Two flat germanium faces attract across a vacuum because charge fluctuations in one face polarize the other. At small gaps $d$ the energy per area $E$ approaches an inverse-square law; we trace here why that law dies out. In Fig. 1a all curves start at the same height, since a static field loses nothing by travelling slowly. They part as the frequency rises. A fluctuation that changes within the light's round-trip time, $2d/c$, is out of date when the response returns, so its contribution is lost.

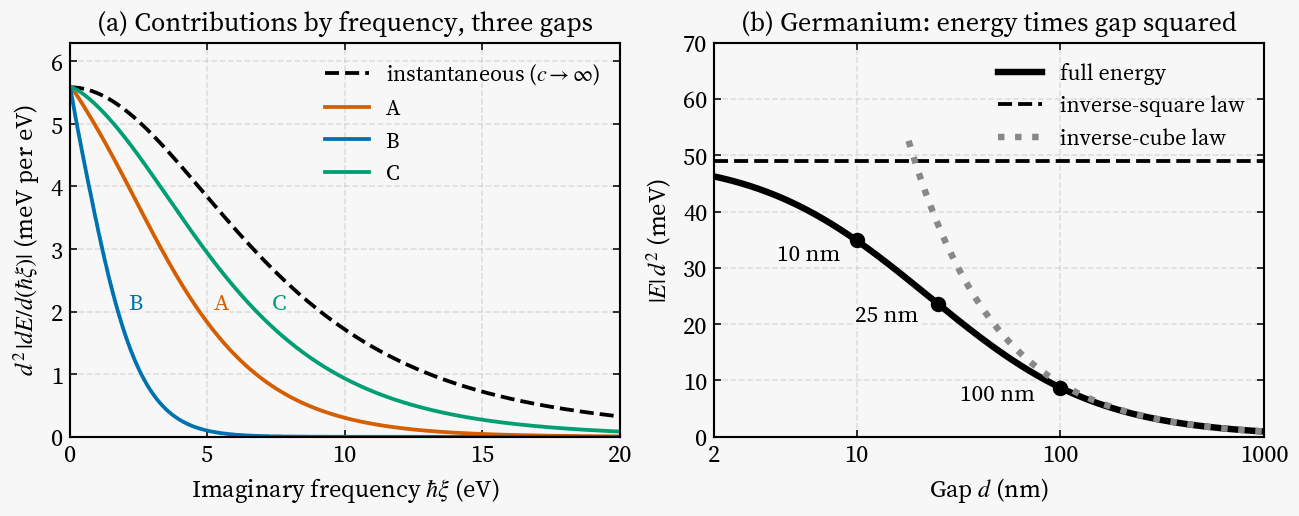

**Figure 1.** Calculated attraction at zero temperature, with germanium modelled by one kind of bound electron. (a) Contributions to $|E|d^2$ along the imaginary-frequency axis, where oscillations become smooth decays. A, B and C belong to the gaps marked in (b). (b) $|E|d^2$ against gap, with both limiting laws.

The area under a curve in (a) is a height in (b). Curve B roughly fills a triangle with a base of 3 eV, so its area is about $\tfrac12\times5.6\times3\approx8$ meV, which singles out its gap in (b). At large gaps the starting height stays fixed while the width shrinks as $1/d$. The area therefore falls as $1/d$, and $|E|$ as $1/d^3$.